Dear Clara,

The heat pulses in your aluminium nitride substrate can be stepped through time with three sets of one-dimensional solves per step. Here is the proof that this Douglas alternating-direction scheme is stable for every time step, with the premises stated first.

\textbf{Premises.} The substrate is a rectangular box with constant, isotropic diffusivity $D>0$. Its side walls are insulated, and its bottom face is held at the constant temperature $T_s$. The laser diode heats the cells under the top face, which is otherwise insulated. With $u=T-T_s$,
\begin{equation}
\frac{\partial u}{\partial t}=D\left(\frac{\partial^2u}{\partial x_1^2}+\frac{\partial^2u}{\partial x_2^2}+\frac{\partial^2u}{\partial x_3^2}\right)+f ,
\label{heat}
\end{equation}
where $f$ is the absorbed power density divided by the volumetric heat capacity, and $x_3$ points downwards.

The grid has $N_i$ cells of uniform width $\Delta_i$ along $x_i$, with values at the cell centres, numbered $j_i=0,\dots,N_i-1$. Let $\delta_i^2$ be the second difference, $u_{j+1}-2u_j+u_{j-1}$, along direction $i$. A ghost cell behind an insulated face copies its neighbour. A ghost cell behind the bottom face carries minus its neighbour's value, so that their mean, the face value, is zero. For a step $\Delta t>0$ define
\begin{equation}
A_i=-\frac{D\,\Delta t}{2\Delta_i^2}\,\delta_i^2 .
\label{A}
\end{equation}

\textbf{The scheme.} Write $u$ for the old values, $w$ for the new ones and $f$ for the source averaged over the step. Crank--Nicolson takes the mean of the old and new diffusion terms, $w-u=-(A_1+A_2+A_3)(w+u)+\Delta t\,f$. Putting $w+u=(w-u)+2u$ gives
\begin{equation}
(1+A_1+A_2+A_3)(w-u)=-2(A_1+A_2+A_3)u+\Delta t\,f .
\label{CN}
\end{equation}
This couples all three directions in one solve. Douglas's scheme replaces it by three stages, each implicit in one direction:
\begin{align}
(1+A_1)v_1&=(1-A_1-2A_2-2A_3)u+\Delta t\,f,\nonumber\\
(1+A_2)v_2&=v_1+A_2u,\label{stages}\\
(1+A_3)w&=v_2+A_3u.\nonumber
\end{align}
The same ghost-cell rules apply in every stage. Subtract $(1+A_1)u$, $(1+A_2)u$ and $(1+A_3)u$ from the respective lines:
\begin{align}
(1+A_1)(v_1-u)&=-2(A_1+A_2+A_3)u+\Delta t\,f,\nonumber\\
(1+A_2)(v_2-u)&=v_1-u,\label{delta}\\
(1+A_3)(w-u)&=v_2-u.\nonumber
\end{align}
Inserting the third line into the second, and the result into the first, eliminates the intermediate values:
\begin{equation}
(1+A_1)(1+A_2)(1+A_3)(w-u)=-2(A_1+A_2+A_3)u+\Delta t\,f .
\label{factored}
\end{equation}
The right side is that of \eqref{CN}; the operator on the left has been replaced by a product.

\textbf{The modes.} Consider the grid functions
\begin{equation}
\phi=\prod_{i=1}^{3}\cos\!\left[q_i\Delta_i\left(j_i+\tfrac12\right)\right],
\label{mode}
\end{equation}
with
\begin{equation}
q_{1,2}=\frac{m_{1,2}\,\pi}{N_{1,2}\,\Delta_{1,2}},\qquad
q_3=\frac{(m_3+\frac12)\pi}{N_3\Delta_3},\qquad m_i=0,\dots,N_i-1 .
\label{q}
\end{equation}
They obey the ghost-cell rules. At $j_i=-1$ the cosine equals its value at $j_i=0$, because the cosine is even. At the far side wall the arguments are $m_i\pi\pm q_i\Delta_i/2$, and the two cosines agree because $\sin m_i\pi=0$. At the bottom the arguments are $(m_3+\frac12)\pi\pm q_3\Delta_3/2$, and the cosines are opposite because $\cos(m_3+\frac12)\pi=0$.

The identity
\begin{equation}
\cos(\theta+\beta)-2\cos\theta+\cos(\theta-\beta)=-4\sin^2(\beta/2)\cos\theta
\label{trig}
\end{equation}
with $\beta=q_i\Delta_i$ then gives $A_i\phi=a_i\phi$, where
\begin{equation}
a_i=\frac{2D\,\Delta t}{\Delta_i^2}\sin^2\!\frac{q_i\Delta_i}{2}\ \ge 0 .
\label{a}
\end{equation}

These modes suffice to represent any temperature field on the grid. Along one direction, $\delta_i^2$ with its ghost cells eliminated is a real symmetric $N_i\times N_i$ matrix, since the elimination changes diagonal entries alone. The angles $q_i\Delta_i/2$ are distinct and lie in $[0,\pi/2)$, where $\sin^2$ increases strictly. The $N_i$ eigenvalues are therefore distinct and their eigenvectors orthogonal. Products of the eigenvectors form an orthogonal basis for the whole grid. Each $1+A_i$ has eigenvalues $1+a_i\ge1$, so every stage in \eqref{stages} has a unique solution.

\textbf{The amplification factor.} Let
\begin{equation}
S=a_1+a_2+a_3,\qquad P=(1+a_1)(1+a_2)(1+a_3).
\label{SP}
\end{equation}
For the coefficients $\hat u,\hat w,\hat f$ of one normalised mode, \eqref{factored} becomes
\begin{equation}
\hat w=g\,\hat u+\frac{\Delta t}{P}\hat f,\qquad
g=1-\frac{2(a_1+a_2+a_3)}{(1+a_1)(1+a_2)(1+a_3)} .
\label{g}
\end{equation}

\textbf{The bound.} Since $S\ge0$ and $P>0$, we have $g\le1$. For the lower side, expand the product:
\begin{equation}
P=1+S+a_1a_2+a_1a_3+a_2a_3+a_1a_2a_3 .
\label{P}
\end{equation}
Hence
\begin{equation}
1+g=\frac{2(P-S)}{P}
=\frac{2(1+a_1a_2+a_1a_3+a_2a_3+a_1a_2a_3)}{P}>0 .
\label{lower}
\end{equation}
Together,
\begin{equation}
-1<g\le1\qquad\text{for every }\Delta t>0 .
\label{bound}
\end{equation}
No relation between $\Delta t$ and the cell widths was used. In your box $q_3>0$ for every mode, so $a_3>0$ and even $g<1$: without heating, every mode shrinks at each step.

\textbf{From modes to temperatures.} Let $\|u\|$ be the square root of the sum of $u^2$ over all cells. In the orthonormal basis it is also the root of the sum of $\hat u^2$. Because $|g|\le1$ and $1/P\le1$, the triangle inequality applied to \eqref{g} gives $\|w\|\le\|u\|+\Delta t\,\|f\|$. The norm of a time average is at most the average of the norm, so after $n$ steps
\begin{equation}
\|u^{n}\|\le\|u^0\|+\int_0^{n\Delta t}\|f(t)\|\,dt .
\label{norm}
\end{equation}
A pulse of finite heating thus gives a bounded computed temperature, with a bound that does not grow when the step is lengthened. The difference between two runs with the same pulse obeys the scheme with $f=0$, so an initial error cannot grow in this norm.

\textbf{Stability and accuracy.} Crank--Nicolson has $g_{\rm CN}=(1-S)/(1+S)$, and subtraction gives
\begin{equation}
g-g_{\rm CN}=\frac{2S(P-1-S)}{P(1+S)} .
\label{gap}
\end{equation}
For a fixed mode and grid, $S$ is proportional to $\Delta t$, and $P-1-S$ begins at order $\Delta t^2$. The splitting therefore changes the factor at order $\Delta t^3$ as $\Delta t\to0$.

The opposite limit carries a warning. If at least two of the $a_i$ are non-zero, $P$ grows at least as $\Delta t^2$ while $S$ grows as $\Delta t$, so $g\to1$: the mode freezes. If $a_3$ alone is non-zero, $g=(1-a_3)/(1+a_3)\to-1$: the mode flips sign at each step and hardly decays. Both ends of \eqref{bound} are approached, so neither can be tightened for all steps.

\textbf{Numbers for your pulse.} I use a model substrate in place of the real plate, with an assumed diffusivity of 70 mm$^2$/s. The cells are 10 $\mu$m wide in both lateral directions and 5 $\mu$m deep, with $N_1=N_2=40$ and $N_3=60$. The pulse lasts 10 $\mu$s and the step is 1 $\mu$s.

For comparison, the forward Euler step $w=u-2(A_1+A_2+A_3)u$ has the factor $1-2S$. Three modes give:

\begin{center}
\begin{tabular}{lcc}
Mode & Douglas $g$ & Forward Euler $1-2S$\\
\hline
$m_i=N_i-1$ in all directions & $0.557$ & $-15.8$\\
$m_1=m_2=0$, $m_3=N_3-1$ & $-0.697$ & $-10.2$\\
$m_1=m_2=m_3=0$ & $0.9981$ & $0.9981$
\end{tabular}
\end{center}

All three Douglas factors lie between $-1$ and $1$. Forward Euler amplifies the first two modes at this step.

The plot below shows the Douglas factor $g$ of these three modes against the time step, with the grid above and $D=70$ mm$^2$/s held fixed. As the step grows, the factor of the first mode dips almost to zero and then climbs back towards 1, where the mode freezes, while that of the second falls towards $-1$. The factor of the third, the smoothest mode, departs visibly from 1 only at the longest steps.

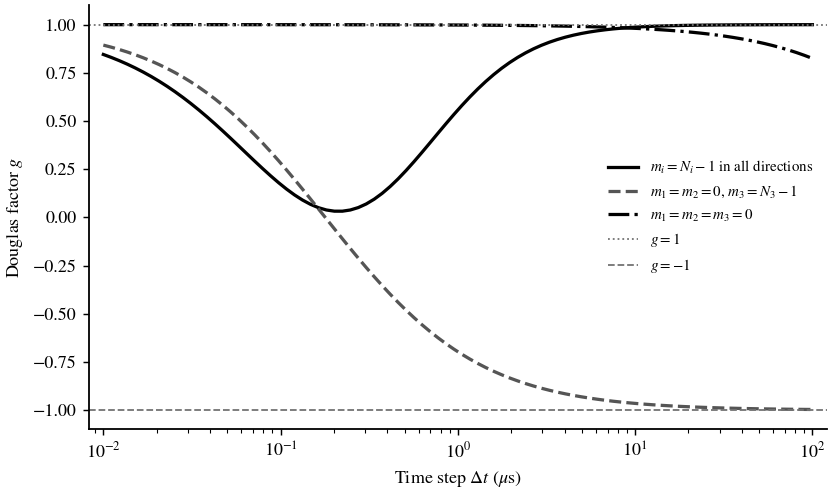

Now follow an error in the first mode through the pulse. After 10 Douglas steps, 0.290\% of its amplitude is left. If the whole pulse is taken in a single Douglas step, each $a_i$ is multiplied by 10, and 98.7\% is left. With time kept continuous on the same grid, the mode obeys $d\hat u/dt=-(2S/\Delta t)\hat u$, and the remaining fraction $e^{-2nS}$ is smaller than either. Both Douglas runs are stable, but the single long step nearly freezes an error that the shorter steps remove. Stability leaves you free to choose the step; the decay of the modes you want to resolve must set it.

With best wishes,

Henrik